# Hole, particle and dynamic Stokes shift in the doorway–window picture

A short pump pulse moves part of an ensemble of absorbers from the ground to the excited electronic state. It leaves a deficit in the ground-state distribution of nuclear coordinates, the **hole**, and creates an excited-state distribution, the **particle**. We first factorise the pump–probe signal into preparation, propagation and detection. We then evaluate the three factors for a classical Gaussian bath and show that the normalised shift of the gated fluorescence equals the normalised correlation function of the transition frequency.

## 1. Premises and conventions

All frequencies are angular. The delay between the centres of pump and probe is $T$, and the temperature is $\Theta$. The label $\alpha$ stands for the pump ($p$) or for the probe or gate ($w$). A normalised Gaussian of mean $m$ and variance $V$ is written

$$\mathcal N(x;m,V)=\frac{1}{\sqrt{2\pi V}}\,\exp\left[-\frac12\,\frac{(x-m)^2}{V}\right].$$

**P1. Two electronic states.** The field-free Hamiltonian is $H_0=|g\rangle H_g\langle g|+|e\rangle H_e\langle e|$, where $H_g$ and $H_e$ act on the nuclei (the bath). The transition dipole $\mu$ is a real constant, and there is no population decay during the delay. The absorbers are identical and independent. They start in $g$ with the bath density operator $\rho_0\propto e^{-H_g/k_B\Theta}$.

**P2. Weak pulses.** With $t$ measured from its own centre, pulse $\alpha$ has the field $\mathcal E_\alpha(t)e^{-i\omega_\alpha t}+\text{c.c.}$ In the rotating-wave approximation it couples through $-\mu\mathcal E_\alpha(t)e^{-i\omega_\alpha t}|e\rangle\langle g|+\text{h.c.}$ The signal is kept to second order in each field and is averaged over the relative optical phase of the two pulses.

**P3. Separated pulses.** The envelopes are $\mathcal E_\alpha(t)=\mathcal E_{\alpha0}\,e^{-t^2/4\tau_\alpha^2}$, so that $\tau_\alpha$ is the standard deviation of the intensity profile. We take $T\gg\tau_p+\tau_w$ and drop the overlap of the pulses.

**P4. Harmonic bath, linear coupling.** In mass-weighted coordinates,

$$H_g=\frac12\sum_j\left(p_j^2+\Omega_j^2q_j^2\right),\qquad H_e=H_g+\hbar x,\qquad x=\omega_a+\sum_jc_jq_j .$$

The operator $x$ is the instantaneous transition frequency, called the gap. Each mode is assigned the coupling strength $\lambda_j=\tfrac12\hbar c_j^2/\Omega_j^2$.

**P5. Slow, classical bath.** We take the limit in which all $\Omega_j$ are scaled to zero at fixed $\lambda_j$, $\Theta$, $\tau_\alpha$ and $\Omega_jT$. In this limit $\hbar\Omega_j\ll k_B\Theta$, and the nuclei move during the delay but stand still during a pulse.

Section 2 uses P1–P3. The later sections use all five premises.

## 2. Factorisation of the signal

### The action of one pulse

Work in the interaction picture whose time origin is the centre of the pulse, and let $U$ be the propagator across the pulse. First-order perturbation theory gives the blocks $U_{eg}=A_\alpha$ and $U_{ge}=-A_\alpha^\dagger$, with the bath operator

$$A_\alpha=\frac{i\mu}{\hbar}\int_{-\infty}^{\infty}dt\;\mathcal E_\alpha(t)\,e^{-i\omega_\alpha t}\,e^{iH_et/\hbar}e^{-iH_gt/\hbar}.\tag{1}$$

Write the ground-state block as $U_{gg}=1+X$, where $X$ is of second order. The $gg$ block of $U^\dagger U=1$ then reads $X+X^\dagger=-A_\alpha^\dagger A_\alpha$. This fixes the Hermitian part of $X$, so

$$U_{gg}=1-\tfrac12A_\alpha^\dagger A_\alpha+iK_\alpha ,$$

where the Hermitian operator $K_\alpha$ is the second-order phase shift produced by the light.

### The doorway

The pump turns the initial state into one with the diagonal blocks $U_{gg}\rho_0U_{gg}^\dagger=\rho_0-D_g$ and $U_{eg}\rho_0U_{eg}^\dagger=D_e$. To second order,

$$D_g=\tfrac12\left(A_p^\dagger A_p\rho_0+\rho_0A_p^\dagger A_p\right)-i[K_p,\rho_0],\qquad D_e=A_p\rho_0A_p^\dagger .\tag{2}$$

These are the doorway operators of the hole and the particle. The trace of a commutator vanishes, so both have the same trace $P=\mathrm{Tr}[A_p^\dagger A_p\rho_0]$, the excited fraction. The off-diagonal blocks carry the optical phase of the pump and are removed by the phase average of P2.

### The delay

By P3 no field acts between the pulses. The two interaction pictures have origins a time $T$ apart, so each block $n=g,e$ is propagated by

$$G_n(T)D_n=e^{-iH_nT/\hbar}\,D_n\,e^{iH_nT/\hbar}.$$

Since $\rho_0$ commutes with $H_g$, the probe meets the blocks $\rho_g=\rho_0-G_g(T)D_g$ and $\rho_e=G_e(T)D_e$.

### The window

In the rotating-wave approximation each upward transition removes one probe photon and each downward transition adds one. The net number absorbed per absorber is therefore

$$\mathrm{Tr}[A_w\rho_gA_w^\dagger]-\mathrm{Tr}[A_w^\dagger\rho_eA_w]=\mathrm{Tr}[W_g\rho_g]-\mathrm{Tr}[W_e\rho_e],$$

where the cyclic property of the trace has introduced the window operators

$$W_g=A_w^\dagger A_w,\qquad W_e=A_wA_w^\dagger .\tag{3}$$

Define the signal $S$ as the number absorbed without the pump minus the number absorbed with it, so that increased transmission is positive. The term $\mathrm{Tr}[W_g\rho_0]$ cancels and leaves

$$S(T)=\mathrm{Tr}[W_gG_g(T)D_g]+\mathrm{Tr}[W_eG_e(T)D_e]\equiv\mathrm{Tr}[W\,G(T)\,D].\tag{4}$$

In the last form $W$, $G$ and $D$ are block diagonal, and the trace includes the electronic label. The first term is the ground-state bleach and the second is stimulated emission.

We define gated fluorescence as the count of photons emitted into one wave-packet mode with envelope $\mathcal E_w$ and carrier $\omega_w$. The amplitude for emission into this empty mode is $-A_w^\dagger$, evaluated with the field of one photon. After division by the frequency-dependent mode density and squared field per photon, the gated spectrum is thus proportional to the second term of (4).

## 3. Motion of the gap

Completing the square in $H_e$ puts its minimum at $q_j^e=-\hbar c_j/\Omega_j^2$. The minimum lies an energy $\hbar\lambda$ below the value of $H_e$ at $q_j=0$, where

$$\lambda=\sum_j\lambda_j$$

is the reorganisation energy divided by $\hbar$. At this minimum the gap is $\omega_a+\sum_jc_jq_j^e=\omega_a-2\lambda$.

For quadratic Hamiltonians, phase-space distributions follow the classical trajectories. Starting from $(q_j,p_j)$ on the ground surface, the gap is $x_g(T)=\omega_a+y(T)$, with

$$y(T)=\sum_jc_j\left(q_j\cos\Omega_jT+\frac{p_j}{\Omega_j}\sin\Omega_jT\right).$$

By P5, $\rho_0$ is the classical Boltzmann distribution. All $q_j$ and $p_j$ are then independent Gaussian variables of zero mean, with $\langle q_j^2\rangle=k_B\Theta/\Omega_j^2$ and $\langle p_j^2\rangle=k_B\Theta$. Using $c_j^2/\Omega_j^2=2\lambda_j/\hbar$, we find

$$\langle y(T)\,y(0)\rangle=\Delta^2M(T),\qquad \Delta^2=\frac{2\lambda k_B\Theta}{\hbar},\qquad M(T)=\frac1\lambda\sum_j\lambda_j\cos\Omega_jT .\tag{5}$$

Here $M(0)=1$, and $\langle y(T)^2\rangle=\Delta^2$ at every $T$. The equilibrium distribution of gaps is $\mathcal N(x;\omega_a,\Delta^2)$, so $\omega_a$ is the centre of the absorption band. The same averages give $\langle\dot y^2\rangle=\Delta^2\bar\Omega^2$, where $\bar\Omega^2=\sum_j\lambda_j\Omega_j^2/\lambda=-\ddot M(0)$.

On the excited surface each mode oscillates about $q_j^e$. From the same initial point,

$$q_j(T)=q_j^e\,(1-\cos\Omega_jT)+q_j\cos\Omega_jT+\frac{p_j}{\Omega_j}\sin\Omega_jT .$$

Multiplying by $c_j$, summing and using $c_jq_j^e=-2\lambda_j$ gives

$$x_e(T)=\omega_a+y(T)-2\lambda\,[1-M(T)].\tag{6}$$

The two trajectories differ by a shift that is independent of the initial point. The function $M$ that describes the equilibrium fluctuations in (5) thus also governs the relaxation in (6), for any strength of the coupling.

## 4. Doorway and window for a slow bath

The operator $Y(t)=e^{iH_et/\hbar}e^{-iH_gt/\hbar}$ in (1) obeys $\dot Y=iY\,x_g(t)$, where $x_g(t)$ is the gap in the Heisenberg picture of $H_g$. The canonical commutation relations give

$$[x_g(t),x_g(t')]=-2i\sum_j\lambda_j\Omega_j\sin\Omega_j(t-t'),$$

which vanishes in the limit P5. Time ordering can then be dropped, and $Y(t)=\exp\left[i\int_0^tx_g(t')\,dt'\right]$.

To see what standing still during a pulse requires, let the gap sweep at a rate $\beta$, so that $x_g(t)=x+\beta t$. Equation (1) becomes a Gaussian integral:

$$A_\alpha=\frac{i\mu\mathcal E_{\alpha0}}{\hbar}\sqrt{\frac\pi b}\;e^{-(x-\omega_\alpha)^2/4b},\qquad b=\frac1{4\tau_\alpha^2}-\frac{i\beta}2 .$$

Its squared modulus is a Gaussian in $x$ with variance $1/\mathrm{Re}(1/b)$:

$$|A_\alpha|^2=\kappa_\alpha\,\mathcal N\!\left(x;\omega_\alpha,s_\alpha^2+\beta^2\tau_\alpha^2\right),\qquad s_\alpha=\frac1{2\tau_\alpha},\tag{7}$$

with $\kappa_\alpha=(2\pi)^{3/2}\tau_\alpha|\mu\mathcal E_{\alpha0}/\hbar|^2$. The quantity $s_\alpha$ is the standard deviation of the power spectrum of the pulse. The gap counts as frozen when $\beta^2\tau_\alpha^2\ll s_\alpha^2$. Since $\beta$ scales with the $\Omega_j$, P5 removes the sweep term.

With the gap frozen, $K_p$ is a function of $x$. The commutator term in (2) becomes $\hbar$ times a Poisson bracket, namely $-\hbar K_p'(x)\,\dot x\,\rho_0/k_B\Theta$. It is proportional to $\dot x$ and also vanishes under P5. The remaining factors in (2) and (3) commute, so

$$D_g=D_e=\kappa_p\,\mathcal N(x;\omega_p,s_p^2)\,\rho_0,\qquad W_g=W_e=\kappa_w\,\mathcal N(x;\omega_w,s_w^2).\tag{8}$$

The trace in (4) is now an integral over phase space. Hole and particle start as the same distribution and are read through the same window. They separate because they move on different surfaces.

## 5. Propagation of hole and particle

### The initial distribution

Let $\delta=\omega_p-\omega_a$ be the pump detuning. According to (8), the doorway multiplies the equilibrium distribution of gaps by the pump spectrum. Completing the square in the exponent gives

$$\mathcal N(x;\omega_a,\Delta^2)\,\mathcal N(x;\omega_p,s_p^2)=\mathcal N(\delta;0,\Delta^2+s_p^2)\;\mathcal N\!\left(x;\omega_a+\eta\delta,(1-\eta)\Delta^2\right),$$

where

$$\eta=\frac{\Delta^2}{\Delta^2+s_p^2}\tag{9}$$

measures how selective the pump is. The excited fraction is $P=\kappa_p\,\mathcal N(\delta;0,\Delta^2+s_p^2)$. Within the selected ensemble, $y(0)$ has mean $\eta\delta$ and variance $(1-\eta)\Delta^2$.

### The distribution after the delay

Define a remainder $r$ by

$$y(T)=M(T)\,y(0)+r .\tag{10}$$

In equilibrium, (5) gives

$$\langle r\,y(0)\rangle=\Delta^2M-M\Delta^2=0,\qquad\langle r^2\rangle=\langle r\,y(T)\rangle=\Delta^2(1-M^2).$$

Both $r$ and $y(0)$ are linear in the Gaussian variables $q_j$ and $p_j$. They are therefore jointly Gaussian and, being uncorrelated, independent. The doorway weight is a function of $y(0)$, so it leaves the distribution of $r$ unchanged.

In the selected ensemble, (10) is thus a sum of two independent Gaussian variables. Their means add to $M\eta\delta$, and their variances add to $M^2(1-\eta)\Delta^2+\Delta^2(1-M^2)$. For the particle, (6) supplies a further shift and no further spread. Hole and particle are consequently Gaussians in the gap, with centres $\omega_h$ and $\omega_e$ and a common variance $V$:

$$\begin{aligned}\omega_h(T)&=\omega_a+\eta\delta\,M(T),\\ \omega_e(T)&=\omega_a-2\lambda\,[1-M(T)]+\eta\delta\,M(T),\\ V(T)&=\Delta^2\left[1-\eta M(T)^2\right].\end{aligned}\tag{11}$$

The same decomposition applies to $\dot y(T)$, whose equilibrium covariance with $y(0)$ is $\Delta^2\dot M$. In the selected ensemble the sweep rate $\beta$ has the variance $\Delta^2(\bar\Omega^2-\eta\dot M^2)$. Its mean is $\eta\delta\dot M$ for the hole and $(2\lambda+\eta\delta)\dot M$ for the particle. For $\delta\ge0$, both therefore satisfy

$$\langle\beta^2\rangle\le\Delta^2\bar\Omega^2+(2\lambda+\eta\delta)^2\max_T\dot M^2 .\tag{12}$$

## 6. The signal and the Stokes shift function

Integrating each distribution against the window (8) is a convolution of two Gaussians, which adds their variances. Equation (4) becomes

$$S(T)=P\kappa_w\left[\mathcal N(\omega_w;\omega_h,V+s_w^2)+\mathcal N(\omega_w;\omega_e,V+s_w^2)\right].\tag{13}$$

The gated fluorescence is proportional to the second term. The gate broadens this band and leaves its centre at $\omega_e$.

For spectrally narrow pulses we let $s_\alpha/\Delta\to0$ after taking the limit P5, which corresponds to $1/\Delta\ll\tau_\alpha\ll|\beta|^{-1/2}$. Then $\eta\to1$ and

$$\boxed{\begin{aligned}\omega_h&=\omega_a+M\,(\omega_p-\omega_a),\\ \omega_e&=\omega_a-2\lambda(1-M)+M\,(\omega_p-\omega_a),\\ V&=\Delta^2(1-M^2).\end{aligned}}\tag{14}$$

Both bands start as narrow lines at the pump frequency. In the opposite limit of a spectrally broad pump, $\eta\to0$, the hole is a stationary copy of the absorption band, and the particle shifts with the constant variance $\Delta^2$.

Now let the modes form a continuum, with $\lambda_j$ spread over frequency according to an integrable density. The Riemann–Lebesgue lemma gives $M(\infty)=0$. The hole then ends at $\omega_a$ and the particle at $\omega_a-2\lambda$, so the static Stokes shift is $2\lambda$. For any $\eta$, equation (11) can be rearranged to

$$\omega_e(T)-\omega_e(\infty)=(2\lambda+\eta\delta)\,M(T).$$

Provided $2\lambda+\eta\delta\neq0$, the normalised Stokes shift function is

$$\boxed{S_{\rm fl}(T)\equiv\frac{\omega_e(T)-\omega_e(\infty)}{\omega_e(0)-\omega_e(\infty)}=M(T).}\tag{15}$$

Because of P3, $\omega_e(0)$ means the value approached for $\tau_p+\tau_w\ll T\ll1/\bar\Omega$. Three consequences follow from (11) and (15).

- The pump detuning and the pump bandwidth change the amplitude of the dynamic shift and cancel from its normalised shape.
- At $\delta=-2\lambda/\eta$ the particle is created at its relaxed centre. That centre stays fixed while the variance still evolves.
- The splitting $\omega_h-\omega_e=2\lambda(1-M)$ is independent of the pump frequency and bandwidth.

## 7. Numerical illustration: a model F centre in KCl

We model the F centre, an electron bound at an anion vacancy, as a two-state absorber coupled to the longitudinal sound waves of an isotropic elastic continuum. The gap is assumed to follow the local dilation of the displacement field $\mathbf u$:

$$\hbar(x-\omega_a)=\Xi\int f(\mathbf r)\,\nabla\!\cdot\mathbf u\;d^3r .$$

Here $f$ is a normalised Gaussian centred on the vacancy, with standard deviation $\sigma$ along each axis. We assume a width $\sigma$ of 3 Å and a deformation potential $\Xi$ of 8 eV. The results below belong to this model.

**The host.** The compiled lattice constant $a$ of KCl is 6.29 Å (Wikipedia). The compiled elastic constants $C_{11}$, $C_{12}$ and $C_{44}$ are 40.78, 6.9 and 6.33 GPa (Oses 2018). Along a unit vector $\mathbf n$, the longitudinal stiffness of a cubic crystal is

$$C_{11}-2(C_{11}-C_{12}-2C_{44})(n_x^2n_y^2+n_y^2n_z^2+n_z^2n_x^2).$$

The last bracket averages to $1/5$ over directions, so we give the continuum the modulus $C_L=(3C_{11}+2C_{12}+4C_{44})/5$, which is 32.3 GPa. The cubic cell holds four formula units, with atomic masses of 39.098 and 35.45 amu. The density $\rho_m$ is then 1.99 g/cm³, and the sound speed $v=\sqrt{C_L/\rho_m}$ is 4.03 km/s.

**The correlation function.** In a volume $\mathcal V$, take the standing waves $\mathbf u=q_{\mathbf k}\sqrt{2/\rho_m\mathcal V}\;\hat{\mathbf k}\sin(\mathbf k\cdot\mathbf r)$, with $\mathbf k$ in one half of reciprocal space and $\Omega=vk$. Their cosine partners have an odd dilation and do not couple. The Fourier transform of $f$ is $e^{-k^2\sigma^2/2}$, so

$$\hbar c_{\mathbf k}=\Xi k\sqrt{\frac{2}{\rho_m\mathcal V}}\;e^{-k^2\sigma^2/2},\qquad\hbar\lambda_{\mathbf k}=\frac{\Xi^2}{C_L\mathcal V}\,e^{-k^2\sigma^2}.$$

The half space contains $\mathcal Vk^2dk/4\pi^2$ modes in a shell $dk$, and (5) becomes

$$\hbar\lambda M(T)=\frac{\Xi^2}{4\pi^2C_L}\int_0^\infty k^2e^{-k^2\sigma^2}\cos(vkT)\,dk .$$

The integral follows from differentiating $\int_0^\infty e^{-\xi^2}\cos(z\xi)\,d\xi=\tfrac12\sqrt\pi\,e^{-z^2/4}$ twice with respect to $z$. With $z=vT/\sigma$,

$$\hbar\lambda=\frac{\Xi^2}{16\pi^{3/2}C_L\sigma^3},\qquad M=\left(1-\frac{z^2}2\right)e^{-z^2/4}.\tag{16}$$

The reorganisation energy is 132 meV, and the time scale $\sigma/v$ is 74.5 fs. From (16), $\bar\Omega^2=3v^2/2\sigma^2$, and $|\dot M|$ is largest at $z^2=6-2\sqrt6$.

**The pulses.** Take a temperature of 300 K, durations $\tau_p=\tau_w$ of 5 fs, and a pump tuned 100 meV above the band centre. Then $\hbar\Delta$ is 82.6 meV and $\hbar s_p=\hbar s_w$ is 65.8 meV. This gives a selectivity $\eta$ of 0.612, so we use the finite-bandwidth form (11).

Of the ratios that P5 sends to zero, $\hbar\bar\Omega/k_B\Theta$ is here 0.42, and the bound (12) on $\langle\beta^2\rangle\tau_\alpha^2/s_\alpha^2$ is 0.12. The table evaluates the limiting formulas (11) and (13) with the model's $\lambda$, $\Delta$ and $M$. Centres are measured from $\hbar\omega_a$, and the width is the standard deviation $\hbar\sqrt{V+s_w^2}$ of either band.

| $T$ (fs) | $M=S_{\rm fl}$ | Hole centre (meV) | Emission centre (meV) | Width (meV) |
|---|---|---|---|---|
| 50 | 0.692 | 42.3 | -39.0 | 95.7 |
| 100 | 0.063 | 3.8 | -243.6 | 105.6 |
| 180 | -0.446 | -27.3 | -409.0 | 101.6 |
| 280 | -0.177 | -10.8 | -321.6 | 105.0 |
| 400 | -0.010 | -0.6 | -267.2 | 105.6 |

Both bands start 61.2 meV above the absorption centre. At $z=\sqrt2$, a delay of 105 fs, $M$ passes through zero, and both bands cross their final centres with the full width of 106 meV. At $z=\sqrt6$, a delay of 182 fs, $M$ reaches its minimum $-2e^{-3/2}$. The hole then lies on the low-frequency side of $\omega_a$, and the emission overshoots its relaxed position by 145 meV. As $M$ returns to zero, the emission settles at the model's static Stokes shift, 264 meV below the absorption centre.

The hole and the emission cross their final centres together at $z=\sqrt2$, overshoot them most at $z=\sqrt6$ and then settle $2\hbar\lambda$ apart. The curves show the centres from the limiting formulas (11) against the delay, at 300 K and $\tau_p$ of 5 fs, for a pump tuned 100 meV above ($\delta>0$) or below ($\delta<0$) the absorption centre. Reversing the detuning mirrors the path of the hole and reduces the amplitude of the emission shift, but every curve keeps the shape of $M(T)$.

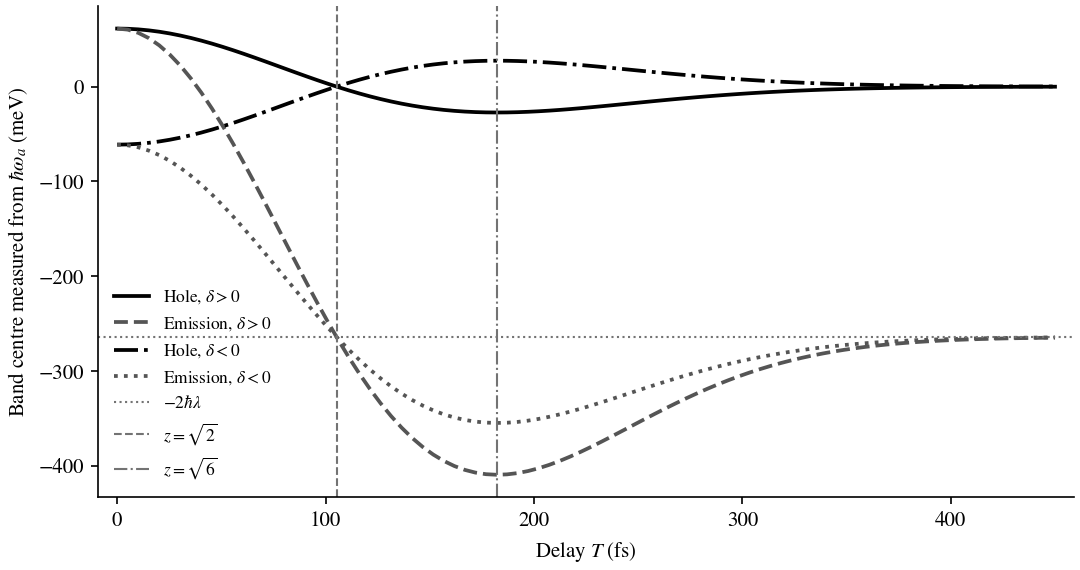

